# Strain-limited tin incorporation with partial relaxation

A Ge$_{1-x}$Sn$_x$ film on Ge(001) is compressed in its plane as long as it has not fully relaxed. Replacing a Ge atom by a Sn atom at its surface then costs elastic energy, and this cost grows with the tin content already present. The tin fraction is therefore fixed by a self-consistent equation. Its solution is

$$x=\frac{W(A x_0)}{A},\qquad A=\frac{2VM\eta^2(1-R)}{kT},$$

where $W$ is the Lambert function, defined by $W(z)\,e^{W(z)}=z$. The derivation below starts from elasticity and the counting of atomic arrangements.

## Premises and symbols

**Composition.** Tin sits on lattice sites, and $x$ is the fraction of sites it occupies. The solution is dilute, $x\ll 1$. The tin atoms are distributed at random, and the strain-free free energy of exchanging Ge for Sn, apart from the configurational part, is a constant $h$.

**Lattice parameter.** The stress-free lattice parameter at the growth temperature is $a(x)=a_s e^{\eta x}$, with $a_s$ the lattice parameter of the Ge substrate. Hence $\eta=d\ln a/dx$ is a constant.

**Elasticity.** The film is linear elastic and cubic, with a (001) surface free of normal stress. Its stiffnesses $C_{11}$ and $C_{12}$ and its volume per atom $V$ do not depend on $x$. The surface layer has the same elastic energy per atom as a uniformly strained film.

**In-plane lattice parameter.** The film beneath imposes its in-plane lattice parameter $a_\parallel$ on the new layer. We write

$$p=\ln\frac{a_\parallel}{a_s},\qquad \varepsilon=\ln\frac{a_\parallel}{a(x)}=p-\eta x .$$

The logarithmic strain $\varepsilon$ is negative in compression.

**Relaxation.** The degree of relaxation $R$ of a film of composition $x_f$ is defined by $p=R\,\eta x_f$. A film with $R=0$ keeps the in-plane lattice parameter of the substrate, and a film with $R=1$ has its own stress-free one. The value of $R$ is held fixed during growth.

**Local surface equilibrium.** The surface layer exchanges Ge and Sn with the supply from the gas until the exchange costs no free energy. The supply is described by the difference $\Delta\mu=\mu_{\rm Sn}-\mu_{\rm Ge}$, which does not depend on the strain of the film. Once buried, a layer keeps its composition.

**Reference.** The strain-free incorporation $x_0$ is the tin fraction that the same supply gives at the same temperature $T$ in a layer without strain.

## Step 1: elastic energy of the layer

For equal in-plane strains $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon$ and no shear, the elastic energy per volume of a cubic crystal is

$$w=\tfrac12 C_{11}\left(2\varepsilon^2+\varepsilon_{zz}^2\right)+C_{12}\left(\varepsilon^2+2\varepsilon\,\varepsilon_{zz}\right).$$

The normal stress is the derivative of $w$ with respect to $\varepsilon_{zz}$. It vanishes at the free surface:

$$C_{11}\varepsilon_{zz}+2C_{12}\varepsilon=0
\quad\Rightarrow\quad
\varepsilon_{zz}=-\frac{2C_{12}}{C_{11}}\,\varepsilon .$$

Inserting this strain, the term in $\varepsilon_{zz}^2$ contributes $+2C_{12}^2\varepsilon^2/C_{11}$ and the mixed term contributes $-4C_{12}^2\varepsilon^2/C_{11}$. The sum is

$$w=M\varepsilon^2,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

This $M$ is the biaxial modulus. There is no factor $\tfrac12$ in $w=M\varepsilon^2$, because two in-plane directions are strained. Multiplying by the volume per atom gives the elastic energy per site,

$$u(x,p)=VM\,(p-\eta x)^2 .$$

## Step 2: elastic cost of one exchange

Consider a surface layer of $N$ sites. Replacing one Ge atom by Sn raises $x$ by $1/N$ and changes the elastic energy $N u$ by $\partial u/\partial x$ for large $N$. The in-plane lattice parameter is imposed by the film beneath, so $p$ stays constant during the exchange:

$$\left(\frac{\partial u}{\partial x}\right)_p=-2VM\eta\,(p-\eta x)=2VM\eta\,(\eta x-p).$$

No work of external forces has to be added. The in-plane dimensions are fixed, and the normal stress is zero.

In steady growth the new layer has the same composition as the film beneath, $x=x_f$, so that $p=R\eta x$. This value is inserted after the derivative has been taken:

$$\left(\frac{\partial u}{\partial x}\right)_p=2VM\eta^2(1-R)\,x .$$

The order of the two operations matters. If $p=R\eta x$ is inserted first, the energy becomes $VM\eta^2(1-R)^2x^2$, and its derivative is

$$\frac{d}{dx}\,u(x,R\eta x)=\left(\frac{\partial u}{\partial x}\right)_p+R\eta\left(\frac{\partial u}{\partial p}\right)_x
=2VM\eta^2(1-R)^2x .$$

The additional term is the energy released when the in-plane lattice parameter expands along with the composition. An exchange at the surface does not move the film beneath, so this term does not belong to the local equilibrium. The factor $1-R$ therefore enters to the first power.

The cost contains $\eta^2$. It is positive for $R<1$ whether the solute expands or contracts the lattice.

## Step 3: configurational cost of one exchange

With $n$ tin atoms on $N$ sites there are $\Omega(n)=N!/[n!\,(N-n)!]$ arrangements. Adding one tin atom in place of a Ge atom changes their number by the factor

$$\frac{\Omega(n+1)}{\Omega(n)}=\frac{N-n}{n+1}\;\longrightarrow\;\frac{1-x}{x}$$

for large $N$ at fixed $x=n/N>0$. The entropy changes by $k\ln[(1-x)/x]$, and the free energy changes by

$$-kT\ln\frac{1-x}{x}=kT\ln\frac{x}{1-x}.$$

For a dilute solution $1-x$ is replaced by 1, which leaves $kT\ln x$. Step 6 bounds the effect of this replacement.

## Step 4: equilibrium with the supply

At equilibrium the free energy needed for one exchange equals the difference of chemical potentials provided by the supply:

$$h+kT\ln x+2VM\eta^2(1-R)\,x=\Delta\mu .$$

For the strain-free layer the elastic term is absent:

$$h+kT\ln x_0=\Delta\mu .$$

Both equations have the same $h$ and $\Delta\mu$. Subtracting the second from the first removes them:

$$kT\ln\frac{x}{x_0}=-2VM\eta^2(1-R)\,x .$$

With $A=2VM\eta^2(1-R)/kT$ this becomes

$$x=x_0\,e^{-Ax}.$$

This equilibrium is a minimum of the free energy at fixed $p$. The derivative of the exchange free energy with respect to $x$ is $kT/x+2VM\eta^2$, and both terms are positive.

## Step 5: solution with the Lambert function

Multiplying $x=x_0e^{-Ax}$ by $A e^{Ax}$ gives

$$(Ax)\,e^{Ax}=A x_0 .$$

This is the defining equation of the Lambert function with $W=Ax$ and $z=Ax_0$. For $R<1$ both $A$ and $x_0$ are positive. The function $y e^{y}$ rises from zero without bound for $y\ge 0$, so there is one positive solution. It lies on the principal branch:

$$\boxed{\,x=\frac{W(Ax_0)}{A},\qquad A=\frac{2VM\eta^2(1-R)}{kT}\,}$$

For $R=1$ the coefficient $A$ is zero, and $x=x_0e^{-Ax}$ gives $x=x_0$ directly. For small $Ax_0$, replacing $x$ by $x_0$ in the exponent and expanding to first order gives $x\approx x_0(1-Ax_0)$.

### Approach to the steady composition

The condition $x=x_f$ was used in Step 2. It can be justified by following the growth layer by layer. Let each new layer of composition $x_{j+1}$ form on a film whose in-plane lattice parameter corresponds to $p=R\eta x_j$. With $B=2VM\eta^2/kT$ the equilibrium condition is

$$\ln\frac{x_{j+1}}{x_0}+B\,(x_{j+1}-Rx_j)=0 .$$

Differentiating with respect to $x_j$ gives

$$\frac{dx_{j+1}}{dx_j}=R\,\frac{Bx_{j+1}}{1+Bx_{j+1}} .$$

This slope lies between 0 and $R$. By the mean value theorem, the distance to the steady composition shrinks at each layer at least by the factor $R$. For $R<1$ the sequence therefore converges to the boxed result.

## Step 6: consequences for process control

**Response to the tin supply.** Taking the logarithm of $x=x_0e^{-Ax}$ and differentiating at fixed $A$ gives

$$\frac{d\ln x}{d\ln x_0}=\frac{1}{1+Ax}.$$

For $R<1$ this is smaller than 1. A given relative increase of the strain-free incorporation produces a smaller relative increase of the tin content.

**Response to relaxation.** With $A=B(1-R)$ the condition reads $\ln x+B(1-R)x=\ln x_0$. Differentiating with respect to $R$ at fixed $x_0$ and $T$ gives

$$\frac{dx}{dR}=\frac{Bx^2}{1+Ax}.$$

The derivative is positive, so a more relaxed film takes up more tin from the same supply.

**Bound on the dilute replacement.** If $1-x$ is kept in Step 3, both for the strained layer and for the reference, the condition becomes

$$\ln\frac{x}{x_0}=-Ax+\ln\frac{1-x}{1-x_0}.$$

The last term was dropped in the dilute result. Its size can be compared with $Ax$ at the dilute solution, where $x<x_0$ for $R<1$. The inequality $\ln y\le y-1$ gives

$$\ln\frac{1-x}{1-x_0}\le\frac{x_0-x}{1-x_0}.$$

The same inequality, applied to $x/x_0$, gives

$$Ax=-\ln\frac{x}{x_0}\ge\frac{x_0-x}{x_0}.$$

Dividing the first bound by the second shows that the dropped term is at most the fraction $x_0/(1-x_0)$ of the retained one. The dropped term is positive, so keeping it raises the calculated tin content.

## Numerical illustration: half-relaxed GeSn on Ge

The film grows at 325 °C, which is $T=$ 598.15 K, with $R=$ 0.5 and $x_0=$ 0.10. The stiffnesses are those of bulk Ge, $C_{11}=$ 129 GPa and $C_{12}=$ 48 GPa (compiled values, M. Råsander 2015, temperature not stated). The model uses them for the film at the growth temperature. Two further parameters are assumed: a volume per atom $V=$ 0.023 nm³ and a lattice expansion coefficient $\eta=$ 0.14. The tin contents below are therefore results of this model.

**Biaxial modulus.** The stiffnesses give

$$M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}},$$

which is 141 GPa.

**Energies.** The elastic coefficient $2VM\eta^2$ is 0.795 eV, and the thermal energy $kT$ is 51.5 meV. Their ratio is $B=$ 15.4.

**Strain coefficient.** Half relaxation gives $A=B(1-R)=$ 7.71, and the argument of the Lambert function is $Ax_0=$ 0.771.

**Tin content.** The Lambert function has the value $W(Ax_0)=$ 0.478. Division by $A$ gives

$x=$ 0.0620, or 6.20 % of the lattice sites.

Inserting this value into the right side of $x=x_0e^{-Ax}$ returns 0.0620, which confirms the solution.

The same supply and temperature give the following contents for three degrees of relaxation. The strain is $\varepsilon=-(1-R)\eta x$.

| $R$ | $A$ | Tin fraction $x$ | In-plane strain (%) |
|---|---|---|---|
| 0 | 15.4 | 0.0478 | −0.670 |
| 0.5 | 7.71 | 0.0620 | −0.434 |
| 1 | 0 | 0.10 | 0 |

At half relaxation the tin content lies between the fully strained and the strain-free values. It is closer to the fully strained one.

The strain-free incorporation $x_0$ is varied from 0 to 0.10 in the figure, which shows the tin fraction $x$ for $R=0$, 0.5 and 1 at a fixed temperature of 325 °C, with the same $M$, $V$ and $\eta$ as above. For the fully relaxed film $x=x_0$ is a straight line. The other two curves bend away below it, and the tin fraction lost to strain grows with the supply, most strongly at $R=0$.

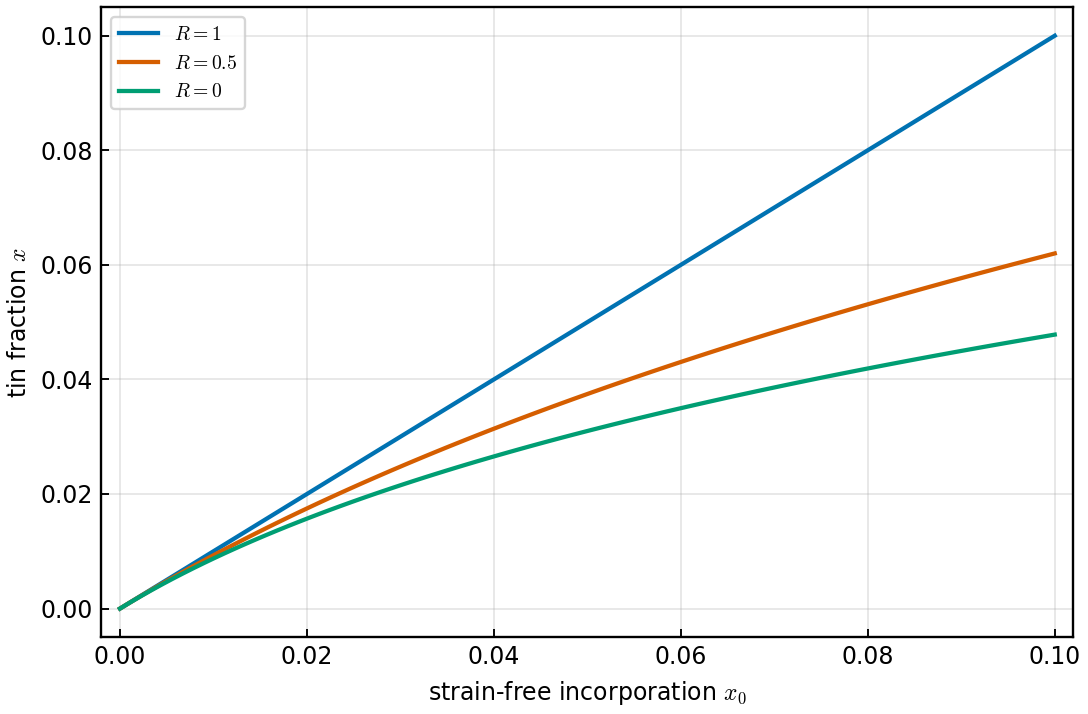

**Sensitivities.** The relative response to the supply is $d\ln x/d\ln x_0=$ 0.677. The response to relaxation is $dx/dR=$ 0.0401. To first order, an increase of $R$ by 0.1 therefore raises $x$ by 0.0040.

**Power of the relaxation factor.** Using $(1-R)^2$ in place of $1-R$ would give $x=$ 0.0749. This overstates the tin content, because it credits the surface exchange with an expansion of the film beneath.

**Dilute replacement.** Solving the condition of Step 6 with $1-x$ retained gives $x=$ 0.0637. The relative increase over the dilute result is 2.7 %. Within the model, the half-relaxed film thus takes up 62 % of the strain-free tin content in the dilute form and 64 % with the site factor retained.